\section*{Four cones, one strain: winding count in a bilayer}

\subsection*{Model and conventions}

I take an unbiased Bernal bilayer of graphene with lattice constant $a$, in-plane hopping $\gamma_0$, vertical hopping $\gamma_1$ on the dimer sites $B_1,A_2$, and skew hopping $\gamma_3$ between $A_1$ and $B_2$. All hoppings enter the Hamiltonian with a plus sign, and site energies are zero. I work in the valley at $-4\pi/(3a)$ on the $x$ axis. There the three skew bonds, at in-plane angles $\pi/2+2\pi j/3$ with $j=0,1,2$, carry the phases $e^{2\pi i j/3}$. The in-plane bonds from $A$ to $B$ point the opposite way and carry the conjugate phases. With $\pi=p_x+ip_y$ measured from the valley, the bond sums to first order are $v\pi^\dagger$ and $v_3\pi$, where
\begin{equation}
v=\frac{\sqrt3\,a\gamma_0}{2\hbar},\qquad v_3=\frac{\sqrt3\,a\gamma_3}{2\hbar}.
\end{equation}

Now the strain. I take it equal in both layers, with its axis along $x$ or $y$, and keep only its momentum-independent effect on the bond sums, in coordinates that move with the lattice. Let the skew bond along $y$ change by $\delta_1$ and the other two by $\delta_2$. Since $e^{2\pi i/3}+e^{-2\pi i/3}=-1$, the skew element gains $\delta_1-\delta_2$. Likewise the in-plane elements gain $\eta_1-\eta_2$. I absorb the latter by shifting the origin of $p_x$, which leaves one real constant,
\begin{equation}
w=(\delta_1-\delta_2)-\frac{v_3}{v}(\eta_1-\eta_2).
\end{equation}
In the basis $(A_1,B_1,A_2,B_2)$,
\begin{equation}
H=\begin{pmatrix}0&v\pi^\dagger&0&v_3\pi+w\\ v\pi&0&\gamma_1&0\\ 0&\gamma_1&0&v\pi^\dagger\\ v_3\pi^\dagger+w&0&v\pi&0\end{pmatrix}.
\end{equation}
For energies and $vp$ small against $\gamma_1$ I eliminate the dimer sites. On $(A_1,B_2)$ this leaves
\begin{equation}
H_{\rm eff}=\begin{pmatrix}0&h^*\\ h&0\end{pmatrix},\qquad h=-\frac{v^2\pi^2}{\gamma_1}+v_3\pi^\dagger+w,
\end{equation}
with energies $\pm|h|$. Because $\det H=\gamma_1^2|h|^2$, the zeros of $h$ are also the zero-energy points of the four-band matrix.

I scale with
\begin{equation}
p_0=\frac{\gamma_1v_3}{v^2},\qquad E_L=\frac{\gamma_1}{4}\left(\frac{v_3}{v}\right)^2,\qquad \pi=p_0z,\qquad \omega=\frac{w}{4E_L},
\end{equation}
and obtain
\begin{equation}
h=4E_L f(z),\qquad f(z)=-z^2+\bar z+\omega .
\end{equation}
The winding of a closed loop is the number of turns of $\arg f$ when the loop is run counterclockwise. The winding of a cone is that of a small loop around it.

For numbers I use a model bilayer with assumed parameters $a=0.25$ nm, $\gamma_0=3$ eV, $\gamma_1=0.4$ eV, $\gamma_3=0.3$ eV and an assumed strain term $w=-3$ meV. They give $E_L=1.00$ meV, $p_0/\hbar=0.0616$ nm$^{-1}$ and $\omega=-0.750$.

The question: what is the total winding in this valley, and is there a gap at the momentum where two cones met?

\subsection*{Attempt (wrong; kept to locate the mistake)}

Without strain, $f=0$ reads $z^2=\bar z$. The solutions are $z=0$ and the three cube roots of unity, so I have four cones. A loop around a linear crossing gives Berry phase $\pi$ modulo $2\pi$, and a winding of $+1$ gives that phase. So I wrote, for every cone $c$,
\begin{equation}
W_c=+1\quad\text{(wrong)},\qquad W_{\rm total}=1+1+1+1=4\quad\text{(wrong)}.
\label{eq:slip}
\end{equation}

Next I switched on a negative $w$. The imaginary part of $f$ is $-y(2x+1)$ with $z=x+iy$, so every zero has $y=0$ or $x=-1/2$. On the real axis $f=-x^2+x+\omega$. Its two roots start at $0$ and $1$, move towards each other and meet at $x=1/2$ when $\omega=-1/4$, that is, at $w=-E_L$.

I drew the loop $|z-1/2|=1/2$ around the meeting point. It cuts the real axis at $0$ and $1$, where $f=\omega\neq0$, and it never reaches $x=-1/2$. No zero crosses it for $\omega<0$, so its winding is conserved. By (\ref{eq:slip}) it holds $1+1=2$. A loop with nonzero winding must enclose a zero, so the bands would still touch inside it at any stronger negative $w$. My answer was
\begin{equation}
W_{\rm total}=4,\qquad \text{gap at the meeting point}=0\qquad\text{(both wrong)}.
\end{equation}

\subsection*{The symptom}

I took a large circle $|z|=R$ with $R^2>R+|\omega|$. On it $|\bar z+\omega|<|z^2|$, so the term $-z^2$ fixes the number of turns, and that number is 2. No zero lies on or outside the circle, because a zero needs $|z|^2=|\bar z+\omega|\le|z|+|\omega|$. The windings of all cones must therefore add up to 2, with or without strain. My sum was 4.

A second check needs no winding at all. At $z=1/2$ I get $f=1/4+\omega$, so $h=E_L+w$, which vanishes at $w=-E_L$ and at no other $w$.

\subsection*{The faulty line}

It is (\ref{eq:slip}). A winding $W$ gives the Berry phase $\pi W$ modulo $2\pi$, and $+\pi$ and $-\pi$ are the same phase modulo $2\pi$. The Berry phase tells me that $W_c$ is odd, but it does not give the sign. The loop argument that followed was sound; I had fed it the wrong sign for the central cone.

\subsection*{Mended derivation}

Near a zero $c$ I put $z=c+\zeta$ and keep the linear terms:
\begin{equation}
f\simeq-2c\,\zeta+\bar\zeta .
\end{equation}
As a map of the plane this has the determinant
\begin{equation}
J_c=|2c|^2-1=4|c|^2-1 .
\end{equation}
A positive $J_c$ keeps the sense of rotation and a negative one reverses it, so $W_c$ is the sign of $J_c$. The largest and smallest stretching factors are $2|c|+1$ and $|2|c|-1|$. Since $4E_L/p_0=v_3$, the principal velocities of a cone are
\begin{equation}
v_3\,(2|c|+1),\qquad v_3\,\bigl|2|c|-1\bigr| .
\end{equation}

\paragraph{No strain.} At $c=0$, $J_c=-1$: the central cone has winding $-1$ and the isotropic velocity $v_3$. At $|c|=1$, $J_c=3$: each outer cone, at $p=p_0$, has winding $+1$, with velocity $v_3$ along the ray from the centre and $3v_3$ across it. The sum is
\begin{equation}
W_{\rm total}=-1+1+1+1=2 .
\end{equation}

\paragraph{Lifshitz energy.} To see where the four pockets join, I look for stationary points of $|f|$ with $f\neq0$ at $\omega=0$. The variation of $|f|^2$ vanishes for every $\zeta$ when $f=2z\bar f$. Taking moduli gives $|z|=1/2$, so $z=e^{i\theta}/2$. The condition then says that $fe^{-i\theta/2}$ is real. Its imaginary part is
\begin{equation}
\operatorname{Im}\left(fe^{-i\theta/2}\right)=-\frac34\sin\frac{3\theta}{2},
\end{equation}
so $\theta=0,\pm2\pi/3$. These are three points halfway between the central cone and the outer ones, each with $|f|=1/4$. Around $z=1/2+u+is$ with small real $u,s$, the square $|f|^2$ falls as $-u^2/2$ and rises as $9s^2/2$, so they are saddles. Below $E_L$ there are four separate pockets. At
\begin{equation}
|E|=E_L=\frac{\gamma_1}{4}\left(\frac{v_3}{v}\right)^2
\end{equation}
all three bridges open together, and above it there is one connected region.

\paragraph{With strain.} The zeros are
\begin{equation}
z_\pm=\frac{1\pm\sqrt{1+4\omega}}{2},\qquad z'_\pm=-\frac12\pm i\sqrt{\frac34-\omega}.
\end{equation}
For $-1/4<\omega<0$ all four exist. The first pair is real, with $z_+>1/2$ and $0<z_-<1/2$, so their windings are $+1$ and $-1$. Their distance in momentum is
\begin{equation}
\Delta p=p_0\sqrt{1+\frac{w}{E_L}},
\end{equation}
which shrinks to zero at $w=-E_L$. The loop around the meeting point thus holds $1-1=0$, and nothing forces a zero to remain. For $w<-E_L$ the roots $z_\pm$ leave the real axis; they no longer solve $f=0$, which contains $\bar z$. The cones have annihilated. The other pair has $|z'_\pm|^2=1-\omega$ and $J=3-4\omega>0$, so two cones of winding $+1$ survive and
\begin{equation}
W_{\rm total}=1+1=2 .
\end{equation}

To find what is left at the meeting point, I put $z=1/2+u+is$ and $D=-(1/4+\omega)>0$:
\begin{equation}
|f|^2=(D+u^2-s^2)^2+4s^2(1+u)^2\simeq D^2+2Du^2+(4-2D)s^2 .
\end{equation}
For $0<D<2$, that is $-9E_L<w<-E_L$, this is a local minimum of $|f|$ with value $D$. The two bands are separated there by the local gap
\begin{equation}
G=2\,(|w|-E_L).
\end{equation}
The valley as a whole stays gapless, because of the two surviving cones.

Does a gap open where the two cones met? The upper band $|h|$ of the model bilayer, with $E_L=1.00$ meV, is plotted along $p_y=0$ for three strengths of the strain term. Its two zeros at $w=-E_L/2$ have merged into one at $p_x=p_0/2$ when $w=-E_L$, and at $w=-3E_L$ the band stays above zero, with a minimum of $G/2=2.00$ meV at that same momentum.

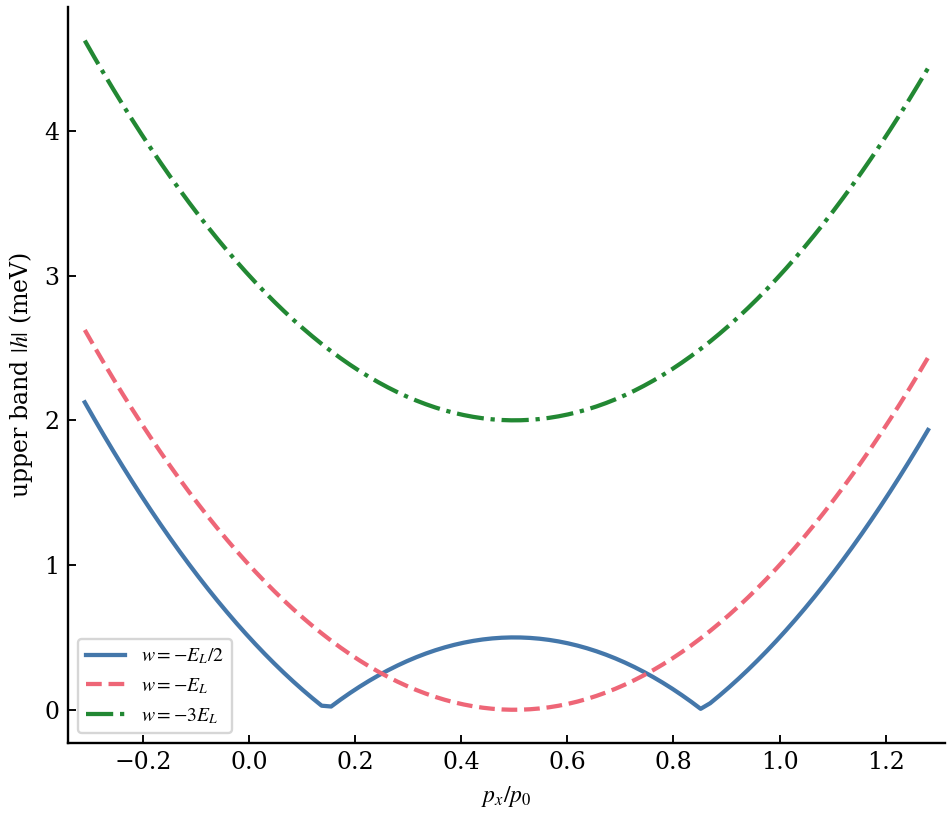

\subsection*{Size of the error}

In the model bilayer $w=-3$ meV lies beyond the annihilation at $-E_L=-1.00$ meV and inside the range where $G$ holds. The local gap is
\begin{equation}
G=4.00\ \text{meV}=4.00\,E_L .
\end{equation}
Diagonalising the four-band matrix at the same momentum gives 3.99 meV, which agrees with $G$ to within one per cent.

The attempt had put this gap at zero, so it missed all of it. It also had a total winding of 4 where the result is 2. The excess of 2 comes from one cone: changing $-1$ to $+1$ at the centre adds 2 to the sum, and it adds the same 2 to the loop around the meeting point, turning an annihilation into a touching that cannot be removed.